# Mean and variance rule for the Arrhenius plot of a silicon self-interstitial with two charge states

A silicon self-interstitial in p-type material can be neutral or singly positive. Its total equilibrium concentration $C^*$ is the sum over both states. The slope of $\ln C^*$ against reciprocal temperature gives the mean formation enthalpy of the population, and the curvature gives the variance of that enthalpy. This tutorial derives both statements twice, by differentiating a sum and by minimising a free energy.

## Conventions and statement

Let $b = 1/kT$, with $k$ the Boltzmann constant and $T$ the absolute temperature. The index $j$ runs over a finite number of defect states, here $0$ and $+$. Each state has

- a formation enthalpy $H_j$ at fixed pressure,
- a formation entropy $S_j$, which leaves out the entropy of placing defects on sites and the degeneracy,
- a degeneracy $g_j > 0$, the number of equivalent internal states per site.

The density of available sites is $N$, common to all states. The plotted quantity is $y = \ln(C^*/N)$, which differs from $\ln C^*$ in any fixed unit by a constant.

Energies of electrons are measured from the valence band edge. The Fermi level $E_F$ is held fixed on this scale as the temperature changes. Let $E_d$ be the donor level of the interstitial on the enthalpy scale. To form the positive state, an electron leaves the level $E_d$ and enters the reservoir at $E_F$, so that

$$H_+ = H_0 - (E_d - E_F).$$

The formation enthalpy of the positive state therefore includes the Fermi level. With $E_F$ and $E_d$ fixed, $H_+$ is a constant whenever $H_0$ is.

Let $x_j = C_j/C^*$ be the fraction of interstitials in state $j$, and let angle brackets denote the population average, $\langle H\rangle = \sum_j x_j H_j$. The rule reads

$$\frac{dy}{db} = -\langle H\rangle, \qquad \frac{d^2y}{db^2} = \langle H^2\rangle - \langle H\rangle^2 = \mathrm{Var}(H) \ge 0.$$

Since $1/T = kb$, the slope against $1/T$ is $-\langle H\rangle/k$ and the second derivative is $\mathrm{Var}(H)/k^2$. The plot is straight if all states have the same enthalpy, and curved upward otherwise.

## First derivation: differentiate the sum over states

**Step 1: concentration of each state.** In equilibrium, dilute defects obey the law of mass action,

$$C_j = N\,w_j\,e^{-bH_j}, \qquad w_j = g_j\,e^{S_j/k}.$$

The weights $w_j$ do not depend on $b$, because the entropies are constant.

**Step 2: total concentration.** Summing over the states gives

$$\frac{C^*}{N} = Z(b) = \sum_j w_j e^{-bH_j}, \qquad x_j = \frac{w_j e^{-bH_j}}{Z}.$$

**Step 3: slope.** Each derivative with respect to $b$ brings down a factor $-H_j$:

$$Z' = -\sum_j H_j w_j e^{-bH_j} = -Z\langle H\rangle, \qquad Z'' = \sum_j H_j^2 w_j e^{-bH_j} = Z\langle H^2\rangle.$$

Therefore

$$\frac{dy}{db} = \frac{Z'}{Z} = -\langle H\rangle.$$

**Step 4: curvature.** The quotient rule gives

$$\frac{d^2y}{db^2} = \frac{Z''}{Z} - \left(\frac{Z'}{Z}\right)^2 = \langle H^2\rangle - \langle H\rangle^2 = \mathrm{Var}(H).$$

**Step 5: sign.** The variance is the average of a square, $\langle (H-\langle H\rangle)^2\rangle$, and so cannot be negative. It can also be written as a sum over pairs of states,

$$\mathrm{Var}(H) = \sum_{i<j} x_i x_j (H_i - H_j)^2.$$

At any finite temperature every $x_j$ is positive. The variance is then zero if and only if all enthalpies are equal. If they are equal, it is zero at every temperature and the whole plot is straight. If they are not, it is positive at every temperature and the plot curves upward throughout. This completes the first derivation.

## Second derivation: minimise the free energy

This route does not start from the concentrations of the individual states. It starts from the free energy of an arbitrary mixture of states and finds the minimum.

**Step 1: count the arrangements.** Place $n_j$ defects of each kind on $M$ sites, with $n = \sum_j n_j$ much smaller than $M$. The number of arrangements is

$$W = \frac{M!}{(M-n)!\,\prod_j n_j!}\,\prod_j g_j^{n_j}.$$

In the dilute limit $M!/(M-n)!$ contributes $n\ln M$ to $\ln W$ at leading order. Stirling's formula for large $n_j$ gives $\ln n_j! = n_j\ln n_j - n_j$ at leading order. Together,

$$\ln W = \sum_j n_j\left[\ln\frac{M g_j}{n_j} + 1\right].$$

**Step 2: write the free energy.** Let $c_j$ be a trial concentration of state $j$. The crystal exchanges silicon atoms and electrons with reservoirs, whose contributions are contained in $H_j$ and $S_j$. The change of the free energy per volume caused by the defects is

$$\Omega = \sum_j c_j\left[H_j - TS_j - kT\ln g_j + kT\left(\ln\frac{c_j}{N} - 1\right)\right].$$

Equilibrium minimises $\Omega$, and therefore maximises $-b\Omega$. Set $\alpha_j = \ln g_j + S_j/k$.

**Step 3: separate amount from composition.** Write $c_j = C\xi_j$ with $\sum_j \xi_j = 1$. Here $C$ is the total amount and $\xi$ is a trial composition. Then

$$-b\Omega = C\left[G(\xi,b) - \ln\frac{C}{N} + 1\right],$$

$$G(\xi,b) = \sum_j \xi_j\left(\alpha_j - bH_j - \ln\xi_j\right).$$

At fixed composition, the derivative with respect to $C$ is $G - \ln(C/N)$. It vanishes at $C = Ne^{G}$. The second derivative is $-1/C$, so this point is a maximum, and the value of $-b\Omega$ there is $Ne^{G}$. Maximising over composition now means maximising $G$. The equilibrium total obeys

$$y(b) = \ln\frac{C^*}{N} = \max_{\xi}\,G(\xi,b).$$

**Step 4: convexity from straight lines.** For a frozen composition, $G$ is a straight line in $b$ with slope $-\sum_j\xi_jH_j$. The equilibrium curve is the upper envelope of all these lines. To see what this implies, take two values $b_1$ and $b_2$ and an intermediate value $b = \lambda b_1 + (1-\lambda)b_2$, with $0<\lambda<1$. Let $x$ be the best composition at $b$. Then

$$y(b) = \lambda G(x,b_1) + (1-\lambda)G(x,b_2) \le \lambda y(b_1) + (1-\lambda)y(b_2).$$

The curve never lies above its chord. Downward curvature is excluded before any derivative of $y$ has been taken.

**Step 5: the best composition.** The function $-\xi_j\ln\xi_j$ is strictly concave, and its slope grows without bound as $\xi_j \to 0$. The maximum of $G$ is therefore unique and has every fraction positive. With a Lagrange multiplier $\mu$ for the condition $\sum_j\xi_j=1$, it satisfies

$$\alpha_j - bH_j - \ln x_j - 1 = \mu.$$

Hence $x_j$ is proportional to $e^{\alpha_j - bH_j}$. These are smooth functions of $b$, and they are the equilibrium fractions that define the average $\langle H\rangle$.

**Step 6: slope.** The chain rule gives

$$\frac{dy}{db} = \frac{\partial G}{\partial b} + \sum_j\frac{\partial G}{\partial \xi_j}\frac{dx_j}{db} = -\sum_j x_jH_j + \mu\sum_j\frac{dx_j}{db} = -\langle H\rangle.$$

The last sum vanishes because the fractions add up to one. The frozen-composition line touches the equilibrium curve with the same slope.

**Step 7: curvature.** Differentiate the condition of step 5 with respect to $b$:

$$-H_j - \frac{1}{x_j}\frac{dx_j}{db} = \frac{d\mu}{db}.$$

Multiply by $x_j$ and sum over $j$. The result is $d\mu/db = -\langle H\rangle$, and so

$$\frac{dx_j}{db} = -x_j\left(H_j - \langle H\rangle\right).$$

On cooling, $b$ rises, and states with an enthalpy below the mean gain population share. Inserting this response into the derivative of the slope gives

$$\frac{d^2y}{db^2} = -\sum_j H_j\frac{dx_j}{db} = \sum_j x_jH_j\left(H_j-\langle H\rangle\right) = \mathrm{Var}(H).$$

This completes the second derivation. The curvature here measures how readily the composition shifts between states.

## What each route assumes

### Premises common to both

Both routes assume thermal equilibrium, dilute defects without mutual interaction, a finite number of states, and fixed pressure. They also assume that $H_j$, $S_j$, $g_j$ and $N$ do not depend on temperature, and that $E_F$ is fixed relative to the valence band edge.

### The first route

The first route takes the law of mass action for each state as given. It then needs differentiation and nothing about how the free energy behaves away from equilibrium.

It extends directly to states whose own Arrhenius plots are curved. Let $\varphi_j(b) = \ln(C_j/N)$ be any smooth function. Differentiating $\ln\sum_j e^{\varphi_j}$ twice gives

$$\frac{d^2y}{db^2} = \mathrm{Var}(\varphi') + \langle\varphi''\rangle.$$

The constancy of enthalpy and entropy makes the second term zero. Two cases show what happens without it.

*Temperature-dependent enthalpy.* At fixed $E_F$, the Gibbs–Helmholtz relation gives $\varphi_j' = -H_j(T)$. With the formation heat capacity $\gamma_j = dH_j/dT$, the extra term is $kT^2\langle\gamma\rangle$. A sufficiently negative mean heat capacity of formation bends the plot downward.

*Fixed hole concentration.* Suppose that the hole concentration $p$ is held fixed in place of $E_F$. For nondegenerate holes in a parabolic band with constant effective mass, $e^{-bE_F} = p/N_V$, where the effective density of states $N_V$ is proportional to $b^{-3/2}$. The positive state then acquires a factor $b^{3/2}$, and the two-state curvature becomes

$$\frac{d^2y}{db^2} = x_+(1-x_+)\left(E_d + \frac{3}{2b}\right)^2 - \frac{3x_+}{2b^2}.$$

This is negative when $(1-x_+)(bE_d + 3/2)^2 < 3/2$, that is, when the neutral fraction is small enough. A fixed Fermi level and a fixed hole concentration are therefore different premises, and the sign rule belongs to the first.

### The second route

The second route assumes that equilibrium minimises the free energy, and that the site entropy is the ideal one of the dilute limit. It does not take the law of mass action as given; the populations follow from the minimum.

Its convexity step needs less than the variance formula. Replace the mixing term $-\sum_j\xi_j\ln\xi_j$ by any other continuous function of composition that does not depend on $b$. Then $G$ is still a straight line in $b$ at fixed composition, and the chord inequality of step 4 holds unchanged. The variance formula of step 7 uses the ideal mixing term itself.

With fixed $p$, the function $G$ contains the additional term $\tfrac{3}{2}\xi_+\ln b$. The frozen-composition curves then bend downward when $\xi_+ > 0$, and step 4 no longer applies.

## Worked example: neutral and positive interstitial

For two states let $\Delta = H_0 - H_+ = E_d - E_F$. The rule becomes

$$\langle H\rangle = H_0 - x_+\Delta, \qquad \mathrm{Var}(H) = x_+(1-x_+)\Delta^2,$$

$$x_+ = \frac{1}{1 + r\,e^{-b\Delta}}, \qquad r = \frac{g_0}{g_+}\,e^{(S_0-S_+)/k}.$$

The product $x_+(1-x_+)$ is at most $1/4$, reached when both states are equally populated. For $\Delta>0$ and $r>1$ this happens at

$$T_x = \frac{\Delta}{k\ln r}.$$

The following parameters are assumed and define a model interstitial:

- site density $N$ = 5 × 10²² cm⁻³,
- neutral formation enthalpy $H_0$ = 4.0 eV and donor level $E_d$ = 0.6 eV,
- formation entropies $S_0$ = 8 $k$ and $S_+$ = 4 $k$,
- degeneracies $g_0$ = 1 and $g_+$ = 2.

The Fermi level is fixed at $E_F$ = 0.2 eV. Then $\Delta$ = 0.400 eV, $H_+$ = 3.60 eV and $T_x$ = 1404 K. The formulas give these values:

| $T$ (K) | $x_+$ | $\langle H\rangle$ (eV) | $\sqrt{\mathrm{Var}(H)}$ (eV) | $C^*$ (cm⁻³) |
|---|---|---|---|---|
| 900 | 0.864 | 3.65 | 0.137 | 4.38 × 10⁴ |
| 1300 | 0.566 | 3.77 | 0.198 | 1.07 × 10¹¹ |
| 1500 | 0.447 | 3.82 | 0.199 | 9.80 × 10¹² |

The mean enthalpy rises with temperature. This follows from the rule: since $db/dT = -1/(kT^2)$,

$$\frac{d\langle H\rangle}{dT} = \frac{\mathrm{Var}(H)}{kT^2}.$$

### Extrapolating a straight-line fit

Draw a straight line through the model points at 1300 K and 1500 K. Its apparent enthalpy is

$$H_{\mathrm{app}} = -\frac{y(b_2)-y(b_3)}{b_2-b_3} = \frac{1}{b_2-b_3}\int_{b_3}^{b_2}\langle H\rangle\,db,$$

where $b_2$ belongs to 1300 K and $b_3$ to 1500 K. The value is 3.797 eV. It is the average of $\langle H\rangle$ over the interval in $b$ and belongs to neither charge state.

Now extend the line to 900 K, where $b = b_1 > b_2$. Write $b_2 = \lambda b_1 + (1-\lambda)b_3$. Upward curvature means $y(b_2) < \lambda y(b_1) + (1-\lambda)y(b_3)$, which rearranges to

$$y(b_1) > \frac{y(b_2) - (1-\lambda)y(b_3)}{\lambda}.$$

The right-hand side is the extended line at $b_1$. The extrapolation therefore underestimates the concentration. In the model it gives 3.06 × 10⁴ cm⁻³ in place of 4.38 × 10⁴ cm⁻³, which is 30.2 percent too low.

The curve for $C^*$ bends upward, away from the extended line, on cooling, while the curves for the two charge states alone stay straight. Plotted against reciprocal temperature are the concentrations divided by that of the line through the model points at 1300 K and 1500 K, with $E_F$ fixed at 0.2 eV and the other model parameters as assumed above. Towards low temperature the total approaches the line of the positive state, which has the lower enthalpy.

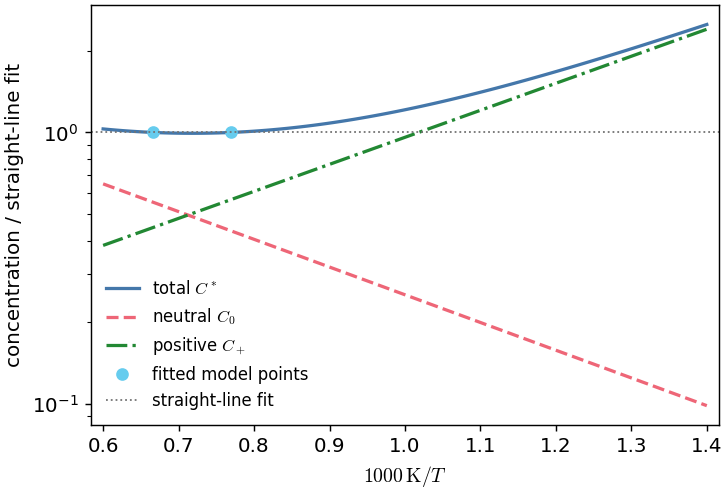

### Reading the curvature of a plot

Suppose that a plot has the second derivative $y''$ with respect to $b$, and that the premises hold with two states. Since $y'' = x_+(1-x_+)\Delta^2 \le \Delta^2/4$, the two enthalpies differ by at least

$$|\Delta| \ge 2\sqrt{y''}.$$

At 1300 K the model curvature gives a lower bound of 0.397 eV, compared with the model's $\Delta$ of 0.400 eV. If $y''$ is negative, at least one of the common premises is violated, and adding further charge states with constant enthalpies and entropies cannot repair the description.